Dear colleague,

You ask how the birefringence of the vacuum responds when one condition is changed. As the reference I take light of wavelength $\lambda$ = 1064 nm crossing a uniform field $B$ = 2.5 T at right angles, over an assumed path $\ell$ = 1 m. The beam runs along $z$, and the field lies in the $xz$ plane at an angle $\theta$ to it. Your signal is the index difference $\Delta n=n_x-n_y$ between the two linear polarisations, or the phase $\Delta\varphi=2\pi\ell\,\Delta n/\lambda$. What are the sign and size of the effect of each of these changes?

1. The field is doubled.
2. The field is tilted to $\theta=\pi/4$, with the same path.
3. The wavelength is halved.
4. The magnet is replaced by an electric field of the same direction and energy density.
5. In a model vacuum, the electron is given an assumed mass of 2 times its own.
6. In another model vacuum, it is replaced by a spinless particle of the same mass and charge.

**Two coefficients, two indices**

I use Heaviside–Lorentz units with $\hbar=c=1$ and work to order $\alpha^2$, for a particle of mass $m$ and charge $q$, with $q^2=4\pi\alpha$. For photon energies $\omega\ll m$ and slowly varying fields far below $B_c=m^2/q$, gauge, Lorentz and parity invariance give, to fourth order in the field,

$$\mathcal L=-\tfrac14F_{\mu\nu}F^{\mu\nu}+c_1(F_{\mu\nu}F^{\mu\nu})^2+c_2(F_{\mu\nu}\tilde F^{\mu\nu})^2,$$

where $\tilde F^{\mu\nu}=\tfrac12\epsilon^{\mu\nu\rho\sigma}F_{\rho\sigma}$. The quartic terms equal $4c_1(E^2-B^2)^2+16c_2(\mathbf E\cdot\mathbf B)^2$.

Add to a background $\mathbf E_0,\mathbf B_0$ a weak probe with fields $\mathbf e$ and $\mathbf b=n\,\hat{\mathbf z}\times\mathbf e$. To first order in $c_1,c_2$ we may set $n=1$ in the quartic terms, whose part quadratic in the probe is then

$$\delta\mathcal L=16c_1(\mathbf E_0\cdot\mathbf e-\mathbf B_0\cdot\mathbf b)^2+16c_2(\mathbf E_0\cdot\mathbf b+\mathbf B_0\cdot\mathbf e)^2.\tag{1}$$

The free part is $\tfrac12(1-n^2)e^2\simeq-(n-1)e^2$. A quadratic Lagrangian averages to zero on a travelling solution, so $n-1=\overline{\delta\mathcal L}/\overline{e^2}$ for the polarisations that diagonalise (1). In your magnet,

$$n_x-1=16c_2B^2\sin^2\theta,\qquad n_y-1=16c_1B^2\sin^2\theta.\tag{2}$$

**The sum rules**

Now let the background be one oncoming photon of energy $\omega'$ in a volume $V$, so that $\mathbf B_0=-\hat{\mathbf z}\times\mathbf E_0$ and $\overline{E_0^2}=\omega'/V$. Equation (1) gives $n-1=64c_1\omega'/V$ for parallel electric vectors, and the same with $c_2$ for perpendicular ones. A forward amplitude $M$ shifts the probe's energy by $-M/(4\omega\omega'V)=-(n-1)\omega$. With the squared centre-of-mass energy $s=4\omega\omega'$, the low-energy amplitudes are

$$M_\parallel=16c_1s^2,\qquad M_\perp=16c_2s^2.$$

Let $M_0$ and $M_2$ be the helicity-preserving forward amplitudes for angular momentum 0 and 2 along the beam. My premises are these:

- The amplitudes are analytic in $s$ apart from real cuts at $|s|\ge4m^2$.
- The optical theorem holds, $\operatorname{Im}M=s\sigma$, with $\sigma$ the total cross section.
- Crossing, $s\to-s$, leaves $M_\parallel$ and $M_\perp$ unchanged and interchanges $M_0$ and $M_2$.
- $M_{\parallel,\perp}/s^2$ and $(M_2-M_0)/s$ vanish at large $|s|$.

Cauchy's theorem then gives, with all integrals running from $4m^2$ to infinity,

$$M_{\parallel,\perp}=\frac{2s^2}{\pi}\int\frac{\sigma_{\parallel,\perp}(s')\,ds'}{s'^2-s^2},\qquad M_2-M_0=\frac{2s}{\pi}\int\frac{s'[\sigma_2(s')-\sigma_0(s')]\,ds'}{s'^2-s^2}.$$

Four field strengths supply four photon momenta, so no amplitude has a term linear in $s$. Matching at $s\to0$ yields

$$\int\frac{\sigma_2-\sigma_0}{s}\,ds=0,\qquad c_1=\frac1{8\pi}\int\frac{\sigma_\parallel}{s^2}\,ds,\qquad c_2=\frac1{8\pi}\int\frac{\sigma_\perp}{s^2}\,ds.\tag{3}$$

Both coefficients are positive, so a transverse field raises both indices above 1. Your signal is their difference,

$$\Delta n=16(c_2-c_1)B^2\sin^2\theta=\frac2\pi B^2\sin^2\theta\int\frac{\sigma_\perp-\sigma_\parallel}{s^2}\,ds.\tag{4}$$

Light polarised along $x$ probes $\sigma_\perp$, because an oncoming wave with its magnetic vector along $x$ has its electric vector along $y$.

**Predictions by reasoning**

The weight $1/s^2$ favours the threshold, where the pair is made in an S wave. Charge conjugation selects the spin singlet of electron and positron, which has $J^P=0^-$. For photon polarisations $\boldsymbol\epsilon_1,\boldsymbol\epsilon_2$ it couples to $(\boldsymbol\epsilon_1\times\boldsymbol\epsilon_2)\cdot\hat{\mathbf z}$, that is, to perpendicular ones. I therefore expect $\Delta n>0$ in the reference case.

1. Equation (4) is quadratic in the field, so doubling it multiplies $\Delta n$ by 4.
2. The transverse component of the field enters, so the tilt gives a factor 1/2.
3. The integral does not contain your photon energy. Halving the wavelength leaves $\Delta n$ unchanged and doubles $\Delta\varphi$.
4. With $\mathbf E_0$ along $x$, light polarised along $x$ probes $\sigma_\parallel$. The roles of $c_1$ and $c_2$ in (1) are exchanged, and the factor is $-1$.
5. By dimensions, $\sigma$ is $\alpha^2/m^2$ times a function of $s/m^2$. The integral scales as $m^{-4}$, so the factor is 1/16.
6. A spinless pair in an S wave has $J^P=0^+$ and couples to $\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2$, so the sign should reverse. As for size, a Dirac loop has twice the states and the opposite statistics, which makes it $-2$ times a scalar loop plus magnetic-moment terms. If those terms treat both polarisations alike, the factor is $-1/2$.

The calculation has to settle the reference sign and this last proviso.

**The calculation**

Put $r=4m^2/s$, $\beta=\sqrt{1-r}$ and $\Lambda=\ln[(1+\beta)/(1-\beta)]$. Let $\hat{\mathbf p}$ be the direction of one produced particle in the centre-of-mass frame, and define, for linear polarisations (real $\boldsymbol\epsilon_1,\boldsymbol\epsilon_2$),

$$D=1-\beta^2\hat p_z^2,\qquad A=\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2-\frac{2\beta^2(\boldsymbol\epsilon_1\cdot\hat{\mathbf p})(\boldsymbol\epsilon_2\cdot\hat{\mathbf p})}{D}.$$

The tree cross sections for a scalar pair (S) and for a Dirac pair (D, the Breit–Wheeler process) are

$$\sigma^{\rm S}=\frac{4\pi\alpha^2\beta}{s}\langle A^2\rangle=\frac{2\pi\alpha^2}{s}\,g,\qquad \sigma^{\rm D}=\frac{8\pi\alpha^2\beta}{s}\Big\langle\frac1D-A^2\Big\rangle=\frac{4\pi\alpha^2}{s}(\Lambda-g).$$

The brackets average over $\hat{\mathbf p}$, and $g=2\beta\langle A^2\rangle$ takes the values

$$g_\parallel=\left(1+\tfrac32r\right)\beta-\left(r-\tfrac34r^2\right)\Lambda,\qquad g_\perp=\left(1+\tfrac12r\right)\beta-\left(r-\tfrac14r^2\right)\Lambda.$$

Since $g_\parallel-g_\perp=r\beta+\tfrac12r^2\Lambda>0$, the Dirac pair has $\sigma_\perp>\sigma_\parallel$ at every energy above threshold, which proves the reference sign. Also $\sigma^{\rm D}+2\sigma^{\rm S}=4\pi\alpha^2\Lambda/s$ is the same for parallel and perpendicular linear polarisations, which proves the proviso.

For circular polarisations the Breit–Wheeler cross sections differ by $\sigma_2-\sigma_0=8\pi\alpha^2(\Lambda-3\beta)/s$. The first rule in (3) is satisfied, because $\int_0^1\Lambda\,dr=2$ and $\int_0^1\beta\,dr=2/3$.

For the other two rules use $|ds|/s^2=dr/4m^2$, and integrate by parts with $d\Lambda/dr=-1/(r\beta)$:

$$\int_0^1r\Lambda\,dr=\frac23,\qquad\int_0^1rg_\parallel\,dr=\frac{14}{45},\qquad\int_0^1rg_\perp\,dr=\frac2{45}.$$

The Dirac coefficients are $(\alpha^2/32m^4)\int_0^1r(\Lambda-g)\,dr$ and the scalar ones are $(\alpha^2/64m^4)\int_0^1rg\,dr$, so

$$c_1^{\rm D}=\frac{\alpha^2}{90m^4},\quad c_2^{\rm D}=\frac{7\alpha^2}{360m^4},\qquad c_1^{\rm S}=\frac{7\alpha^2}{1440m^4},\quad c_2^{\rm S}=\frac{\alpha^2}{1440m^4}.$$

The cross section for making a pair, in units of $\pi\alpha^2/m^2$, is plotted against $r=4m^2/s$ for both kinds of particle at the same mass and charge, with the threshold at $r=1$ and high energies towards $r=0$. In this variable the area under each curve is proportional to its coefficient, $c_1$ for $\sigma_\parallel$ and $c_2$ for $\sigma_\perp$, so the area between the two curves of one particle measures your signal. For the Dirac pair $\sigma_\perp$ lies above $\sigma_\parallel$ throughout, while for the scalar pair the order is reversed and the gap is half as wide at every energy.

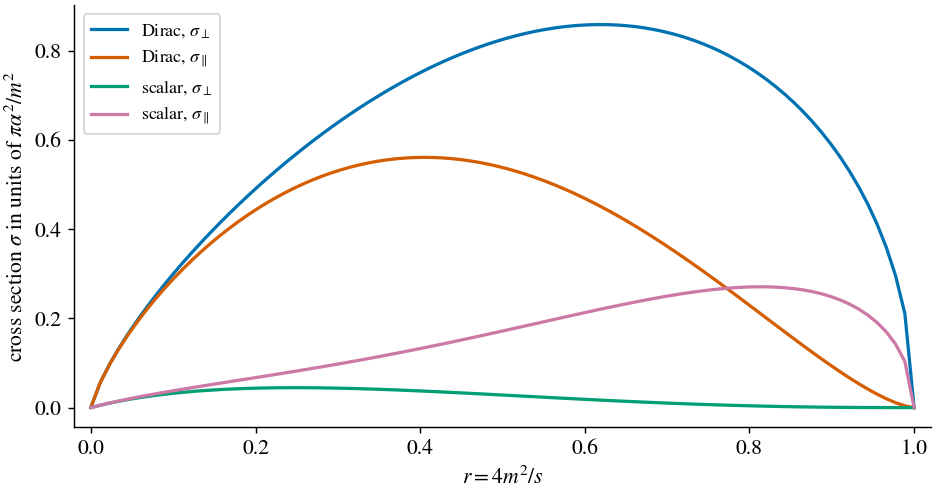

For electrons, (4) becomes

$$\Delta n=\frac{\alpha}{30\pi}\left(\frac{B}{B_c}\right)^2\sin^2\theta,$$

where in SI units $B_c=m^2c^2/(q\hbar)$ = 4.41 × 10⁹ T. Your reference case has $B/B_c$ = 5.66 × 10⁻¹⁰ and $\omega/m$ = 2.28 × 10⁻⁶. No change more than doubles these ratios, so the weak-field and low-energy premises hold throughout.

| Case | $\Delta n$ | $\Delta\varphi$ (rad) | Factor in $\Delta n$ | Factor in $\Delta\varphi$ |
|---|---|---|---|---|
| Reference | 2.48 × 10⁻²³ | 1.47 × 10⁻¹⁶ | 1 | 1 |
| 1. Field of 5.0 T | 9.94 × 10⁻²³ | 5.87 × 10⁻¹⁶ | 4 | 4 |
| 2. Tilt to $\pi/4$ | 1.24 × 10⁻²³ | 7.33 × 10⁻¹⁷ | 0.500 | 0.500 |
| 3. Wavelength of 532 nm | 2.48 × 10⁻²³ | 2.93 × 10⁻¹⁶ | 1 | 2 |
| 4. Electric field of 7.49 × 10⁸ V/m | −2.48 × 10⁻²³ | −1.47 × 10⁻¹⁶ | −1 | −1 |
| 5. Doubled mass (model) | 1.55 × 10⁻²⁴ | 9.17 × 10⁻¹⁸ | 0.0625 | 0.0625 |
| 6. Spin zero (model) | −1.24 × 10⁻²³ | −7.33 × 10⁻¹⁷ | −0.500 | −0.500 |

All six predictions are borne out.

One more change follows from the additivity of the cross sections in (3). Keep the electron and add two of the model's scalar species. Then $c_1=c_2=\alpha^2/(48m^4)$. The reference values $n_x-1$ = 5.80 × 10⁻²³ and $n_y-1$ = 3.31 × 10⁻²³ both rise to 6.21 × 10⁻²³, and your signal vanishes at this order: a new species that meets the premises above, including $\omega\ll m$ and $B\ll B_c$ for its own mass and charge, cannot lower either index, but it can cancel their difference.